\section*{Mobile positive ions between shorted blocking electrodes}

\subsection*{Statement}

A dielectric film of uniform permittivity $\varepsilon$ fills $-L/2<x<L/2$ between identical, shorted electrodes. It holds $N$ mobile ions of charge $q>0$ per unit area and no other charge. The ions cannot cross the electrodes, are in equilibrium at temperature $T$, and each has energy $q\phi(x)$ in the mean potential $\phi$. All quantities depend on $x$ alone. Then
\begin{equation}
n(x)=n_0\sec^2(Kx),\qquad n_0=\frac{2\varepsilon k_BT K^2}{q^2},
\label{profile}
\end{equation}
where $K$ is the single root in $0<K<\pi/L$ of
\begin{equation}
N=\frac{4\varepsilon k_BT K}{q^2}\tan\frac{KL}{2}.
\label{areal}
\end{equation}

\textbf{Inversion.} Let $n_0$ be the ion concentration at the midplane and $n_a$ that at a distance $a<L/2$ from it. With $L$, $a$, $T$ and $q$ known,
\begin{equation}
K=\frac{y}{a},\quad y=\arccos\sqrt{\frac{n_0}{n_a}},\qquad
\varepsilon=\frac{q^2n_0}{2k_BTK^2},\qquad
N=\frac{2n_0}{K}\tan\frac{KL}{2}.
\label{inverse}
\end{equation}

\textbf{Errors.} Put $\theta=KL/2$ and
\begin{equation}
\gamma=\frac{1}{2y\tan y},\qquad b=\gamma\left(\frac{2\theta}{\sin 2\theta}-1\right).
\label{coefficients}
\end{equation}
To first order, relative errors $\delta_0$ and $\delta_a$ in $n_0$ and $n_a$ give
\begin{equation}
\frac{\delta\varepsilon}{\varepsilon}=(1+2\gamma)\,\delta_0-2\gamma\,\delta_a,\qquad
\frac{\delta N}{N}=(1-b)\,\delta_0+b\,\delta_a.
\label{errors}
\end{equation}

\subsection*{Problem}

A model Cu/SiCOH/Cu capacitor retains Cu$^+$ ions, so $q=e$. It meets the premises above, with a film thickness of 100 nm and a temperature of 400 K. The following concentrations are made for the exercise and rounded as data are:

\begin{center}
\begin{tabular}{ll}
Distance from midplane (nm) & Cu$^+$ concentration (cm$^{-3}$)\\
0 & 6.1 × 10¹⁵\\
40 & 1.87 × 10¹⁶
\end{tabular}
\end{center}

Their independent relative standard errors are 4\% at the midplane and 4\% away from it. Thickness, position and temperature are taken as exact. Find the relative permittivity of the film and the areal number of ions.

\subsection*{Solution}

The ratio of the concentrations gives $y=$ 0.963, hence $K=$ 0.0241 nm$^{-1}$ and $\theta=$ 1.20. Since $\theta<\pi/2$, the inferred profile is finite throughout the film. Equation~(\ref{inverse}) then gives
\begin{itemize}
\item relative permittivity $\varepsilon/\varepsilon_0$: 2.76;
\item areal number $N$: 1.32 × 10¹¹ cm$^{-2}$.
\end{itemize}

The coefficients are $\gamma=$ 0.361 and $b=$ 0.937. For independent errors the variances add, so with standard errors $\sigma_0$ and $\sigma_a$ of the relative readings,
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2&=(1+2\gamma)^2\sigma_0^2+4\gamma^2\sigma_a^2,\\
\left(\frac{\sigma_N}{N}\right)^2&=(1-b)^2\sigma_0^2+b^2\sigma_a^2.
\end{aligned}
\label{variances}
\end{equation}
The relative standard errors are 7.5\% for the permittivity and 3.8\% for the areal number. In absolute terms, the relative permittivity has a standard error of 0.21. These data therefore fix $N$ more closely than $\varepsilon$.

The standard error of $N$ lies below that of $\varepsilon$ at every plotted distance $a$ of the second reading, with $L=$ 100 nm, the inferred $K=$ 0.0241 nm$^{-1}$ and relative reading errors of 4\% at the midplane and 4\% away from it held fixed. Moving the second reading outward to the problem's $a=$ 40 nm lowers both errors.

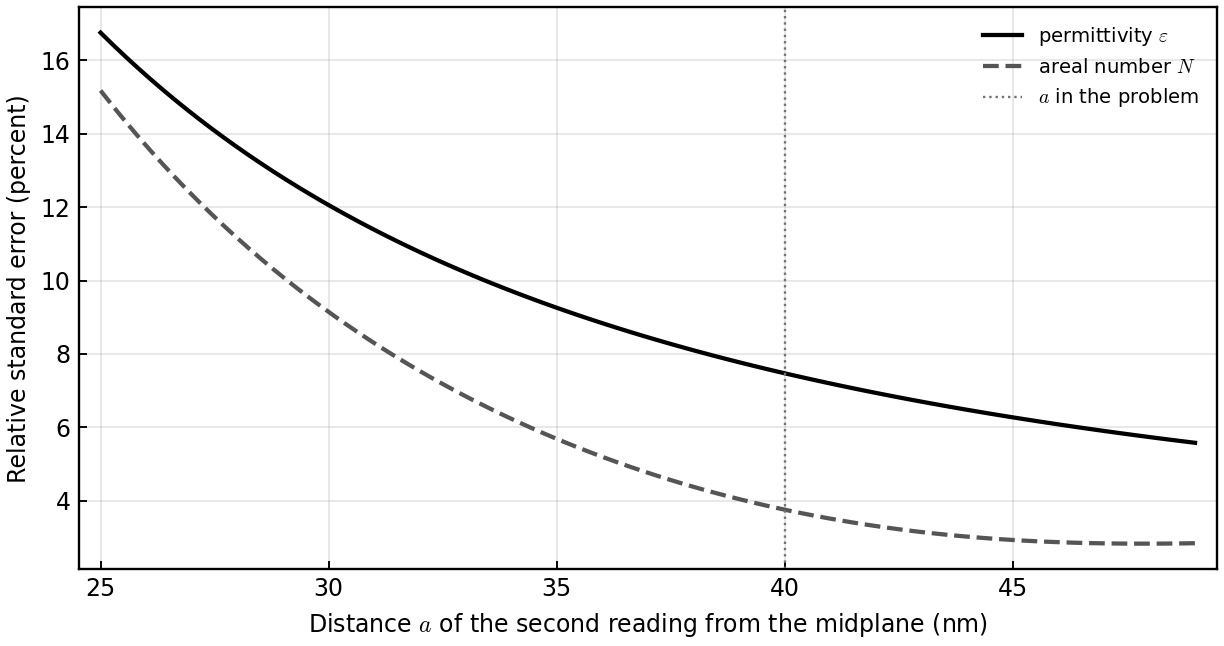

\subsection*{Proof of the profile}

Blocking electrodes make the ion flux zero, and equilibrium gives $n\propto\exp(-q\phi/k_BT)$. Identical shorted electrodes impose $\phi(-L/2)=\phi(L/2)$. By Rolle's theorem, $\phi'$ vanishes at some $x_0$ inside the film. Choose $\phi(x_0)=0$, write $n_0=n(x_0)$, and let $u=-q\phi/k_BT$. Poisson's equation $\varepsilon\phi''=-qn$ becomes
\begin{equation}
u''=2e^uK^2,\qquad K^2=\frac{q^2n_0}{2\varepsilon k_BT},\qquad u(x_0)=u'(x_0)=0.
\label{pb}
\end{equation}
Multiplication by $u'$ and integration from $x_0$ give
\begin{equation}
(u')^2=4(e^u-1)K^2.
\label{first}
\end{equation}
The function $u=-2\ln\cos[K(x-x_0)]$ satisfies (\ref{pb}) and its initial conditions, so it is the solution by uniqueness of the initial-value problem. A finite solution across the film requires $K|x-x_0|<\pi/2$ there. On that interval $u$ increases with $|x-x_0|$, so equal electrode potentials require $x_0=0$. This proves (\ref{profile}).

Integration of the profile gives
\begin{equation}
N=n_0\int_{-L/2}^{L/2}\sec^2(Kx)\,dx=\frac{2n_0}{K}\tan\frac{KL}{2},
\label{integral}
\end{equation}
which becomes (\ref{areal}) on inserting $n_0$. The function $K\tan(KL/2)$ rises continuously from zero to infinity as $K$ goes from 0 to $\pi/L$, so each $N>0$ has one root.

\subsection*{Proof of the inversion and error formulas}

At $x=a$ the profile gives $\cos^2(Ka)=n_0/n_a$. Because $0<Ka<\pi/2$, this fixes $y=Ka$ uniquely. The definition of $n_0$ and (\ref{integral}) supply the other two formulas in (\ref{inverse}).

Differentiating $\ln(n_a/n_0)=-2\ln\cos y$ yields
\begin{equation}
\delta_a-\delta_0=2\tan y\,\delta y,\qquad
\frac{\delta K}{K}=\frac{\delta y}{y}=\gamma(\delta_a-\delta_0).
\label{deltaK}
\end{equation}
From (\ref{inverse}),
\begin{equation}
\frac{\delta\varepsilon}{\varepsilon}=\delta_0-2\frac{\delta K}{K},\qquad
\frac{\delta N}{N}=\delta_0+\left(\frac{2\theta}{\sin2\theta}-1\right)\frac{\delta K}{K}.
\label{logerrors}
\end{equation}
Substitution of (\ref{deltaK}) proves (\ref{errors}). A common calibration factor in both concentrations leaves $K$ unchanged and multiplies both $\varepsilon$ and $N$ by that factor.